## Appendix: Response of the valence-bond-solid structure factor to four changes

### The question

A model ring of $N$ spins $S=1$ at zero temperature has

$$H=J\sum_j\left[\mathbf S_j\cdot\mathbf S_{j+1}+\tfrac13(\mathbf S_j\cdot\mathbf S_{j+1})^2\right],\qquad J>0 .$$

Spins are in units of $\hbar$ and the lattice spacing is 1. The structure factor for component $a$ is

$$S^{aa}(q)=\frac1N\sum_{j,l}e^{iq(j-l)}\langle S^a_jS^a_l\rangle .$$

The limit $N\to\infty$ is taken unless a finite $N$ is named. The assumed exchange is $J=$ 2 meV. Starting from this ring, one condition is changed at a time:

1. $J$ is doubled.
2. The wave number moves from $\pi$ to 0.9$\pi$.
3. A term $D\sum_j(S^z_j)^2$ is added, with assumed $D=\pm$0.2 meV.
4. One bond of a ring of 50 sites is removed.

What are the sign and size of each response?

### The reference state

Let $P_j$ project the bond $(j,j+1)$ onto total spin 2. On total spin 0, 1 and 2, $\mathbf S_j\cdot\mathbf S_{j+1}$ equals $-2$, $-1$ and $1$, so each bond term of $H$ is $2JP_j-2J/3$. Hence $E_0/N\ge-2J/3$.

Take the state with amplitudes $\mathrm{Tr}(A^{s_1}\cdots A^{s_N})$ and

$$A^{+}=\sqrt p\,\sigma^+,\quad A^0=-\sqrt{1-p}\,\sigma^z,\quad A^-=-\sqrt p\,\sigma^-,\qquad 0<p<1,$$

where $\sigma^\pm=(\sigma^x\pm i\sigma^y)/2$. The four matrix elements of $A^sA^{s'}$ give the bond vectors

$$\begin{aligned}
v_{\uparrow\uparrow}&=(1-p)|00\rangle-p|{+-}\rangle, & v_{\uparrow\downarrow}&=\sqrt{p(1-p)}\,(|{+0}\rangle-|{0+}\rangle),\\
v_{\downarrow\downarrow}&=(1-p)|00\rangle-p|{-+}\rangle, & v_{\downarrow\uparrow}&=\sqrt{p(1-p)}\,(|{-0}\rangle-|{0-}\rangle).
\end{aligned}$$

The bond density matrix is half the sum of $vv^\dagger$. The right-hand pair is antisymmetric and has no spin-2 part. The left-hand pair has overlap $(2-3p)/\sqrt6$ with the spin-2 state $(|{+-}\rangle+2|00\rangle+|{-+}\rangle)/\sqrt6$. Therefore $\langle P_j\rangle=(2-3p)^2/6$. At $p=2/3$ every $P_j$ annihilates the state, and $E_0/N=-2J/3$ is reached. By the theorem of Affleck, Kennedy, Lieb and Tasaki (AKLT), this ground state of the ring is unique.

For correlations, define $T(X)=\sum_sA^sXA^{s\dagger}$. It obeys $T(1)=1$ and $T(\sigma^z)=(1-2p)\sigma^z$. Inserting $S^z$ at one site turns $1$ into $p\,\sigma^z$; inserting it at the other and taking half the trace gives $-p$. Thus, for $r\ge1$,

$$\langle S^z_0S^z_r\rangle=-p^2(1-2p)^{r-1},\qquad \langle (S^z_0)^2\rangle=p .$$

At $p=2/3$ this is $\frac43(-\frac13)^r$ for $r\ge1$, with correlation length $\xi=1/\ln3$. Summing the geometric series gives

$$S^{zz}(q)=\frac{2(1-\cos q)}{5+3\cos q},\qquad S^{zz}(\pi)=2 .$$

With factors $e^{i\pi S^z}$ on the sites between the two spins, $\sigma^z$ is carried along unchanged. The string correlation is then $-p^2$ at every distance, with magnitude $4/9$ at $p=2/3$.

### Change 1: $J$ doubled

**Reasoning.** A positive factor on $H$ leaves its eigenvectors alone and multiplies its energy differences. The structure factor does not respond; the gap doubles.

**Calculation.** The trial state $\sum_je^{iqj}S^z_j|0\rangle$ bounds the gap. Since $P_j$ annihilates $|0\rangle$ and commutes with $S^z_j+S^z_{j+1}$, only the difference $\Delta=S^z_j-S^z_{j+1}$ contributes on a bond, with weight $|1-e^{iq}|^2/4=(1-\cos q)/2$. At $p=2/3$ the squared spin-2 parts of $\Delta v$ are $8/27$ for each of $v_{\uparrow\uparrow},v_{\downarrow\downarrow}$ and $4/9$ for each of $v_{\uparrow\downarrow},v_{\downarrow\uparrow}$. Half their sum is $\langle\Delta P_j\Delta\rangle=20/27$. The excitation energy of the trial state is

$$\omega(q)=\frac{2J\cdot\frac{20}{27}\cdot\frac{1-\cos q}{2}}{S^{zz}(q)}=\frac{10J}{27}(5+3\cos q).$$

The trial state has total spin 1 and is orthogonal to the singlet ground state, so the gap is at most $\omega(\pi)=20J/27$. Doubling $J$ moves this bound from 1.48 to 2.96 meV, while $S^{zz}(\pi)$ stays at 2.

### Change 2: wave number moved off $\pi$

**Reasoning.** At $q=\pi$ all terms of the correlation sum add with the same sign. Away from $\pi$ they dephase, so the signal falls. With $k=q-\pi$, expansion gives $S^{zz}=2-2k^2+O(k^4)$, which predicts 1.80 at $q=$ 0.9$\pi$.

**Calculation.** The full formula gives 1.82, a change of −0.182. The signal reaches half its peak value where $\cos k=3/5$, at $|k|=$ 0.927.

### Change 3: single-ion anisotropy added

**Reasoning.** Positive $D$ penalises $S^z=\pm1$, so $p$ and $S^{zz}(\pi)$ should fall. Apart from a constant, $D(S^z)^2$ is a rank-2 tensor. To first order it cannot alter the rotationally invariant sum $S^{xx}+S^{yy}+S^{zz}$ of an isotropic state. Each in-plane component must therefore rise by half the fall of $S^{zz}$. Negative $D$ reverses the signs.

**Calculation.** Let $p$ vary and use the matrix product state as a trial state. Its energy per site is

$$e(p)=-\frac{2J}{3}+\frac J3(2-3p)^2+Dp .$$

With $d=D/J$ and $-2<d<4$, the minimum lies at $p=\frac23-\frac d6$ and gives the upper bound

$$\frac{E_0}{N}\le-\frac{2J}3+\frac{2D}3-\frac{D^2}{12J}.$$

In the plane, $T(\sigma^x)=-(1-p)\sigma^x$ leads to $\langle S^x_0S^x_r\rangle=-2p(1-p)[-(1-p)]^{r-1}$ for $r\ge1$, and $\langle(S^x_0)^2\rangle=1-p/2$. Summing both series at $q=\pi$ yields

$$S^{zz}(\pi)=\frac p{1-p}=\frac{4-d}{2+d},\qquad S^{xx}(\pi)=5-\frac{9p}2=2+\frac{3d}4 .$$

The linear terms are $-3d/2$ and $+3d/4$, in the predicted ratio. Within this trial family:

| $D$ (meV) | $p$ | $S^{zz}(\pi)$ | $S^{xx}(\pi)$ | $\xi$ along $z$ | string magnitude $p^2$ |
|---|---|---|---|---|---|
| $+$0.2 | 0.650 | 1.86 | 2.08 | 0.831 | 0.422 |
| 0 | 2/3 | 2 | 2 | 0.910 | 4/9 |
| $-$0.2 | 0.683 | 2.16 | 1.93 | 0.997 | 0.467 |

The longitudinal peak gains more for negative $D$ than it loses for positive $D$ of the same size.

The curve of $S^{zz}(\pi)$ lies above its tangent $2-3d/2$ on both sides of $D=0$, whereas $S^{xx}(\pi)$ is a straight line. Both components are plotted against $D$ within the trial family, with $J=$ 2 meV held fixed, and they cross at the isotropic point $D=0$.

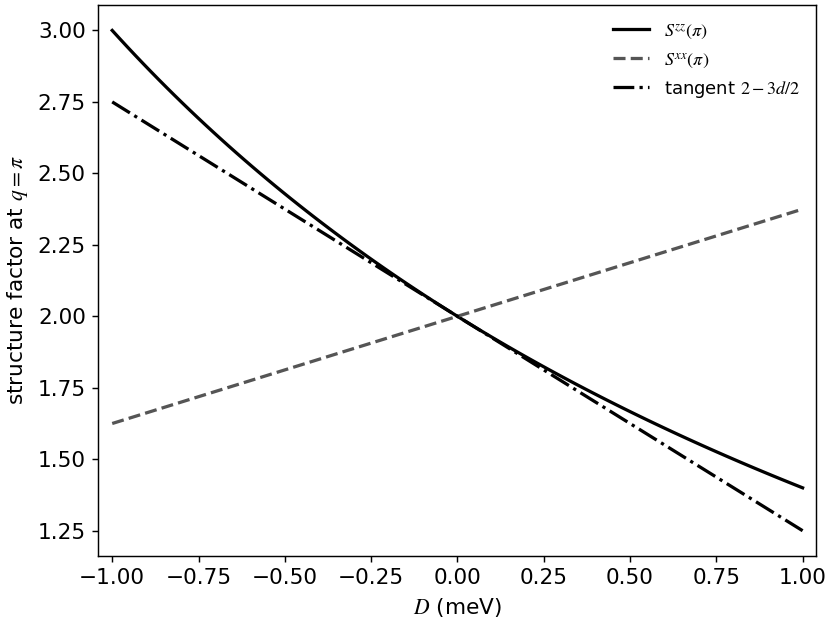

### Change 4: one bond removed

**Reasoning.** The removed bond contributed $-2J/3$, so the ground-state energy rises. The two ends of the matrix product are no longer traced together. Each carries a free spin $\frac12$, which gives four ground states, one singlet and one triplet; the AKLT theorem states that there are no others. A total moment becomes possible, so $S^{zz}(0)$ rises from zero.

**Calculation.** The energy rises by $2J/3=$ 1.33 meV. The four states can be chosen with total $S^z=1,0,0,-1$. With equal weights, the mean of $(S^z_{\rm tot})^2$ is $\frac12$, and

$$S^{zz}(0)=\frac{\langle(S^z_{\rm tot})^2\rangle}{N}=\frac1{2N}.$$

For 50 sites the signal at $q=0$ rises from 0 to 0.0100.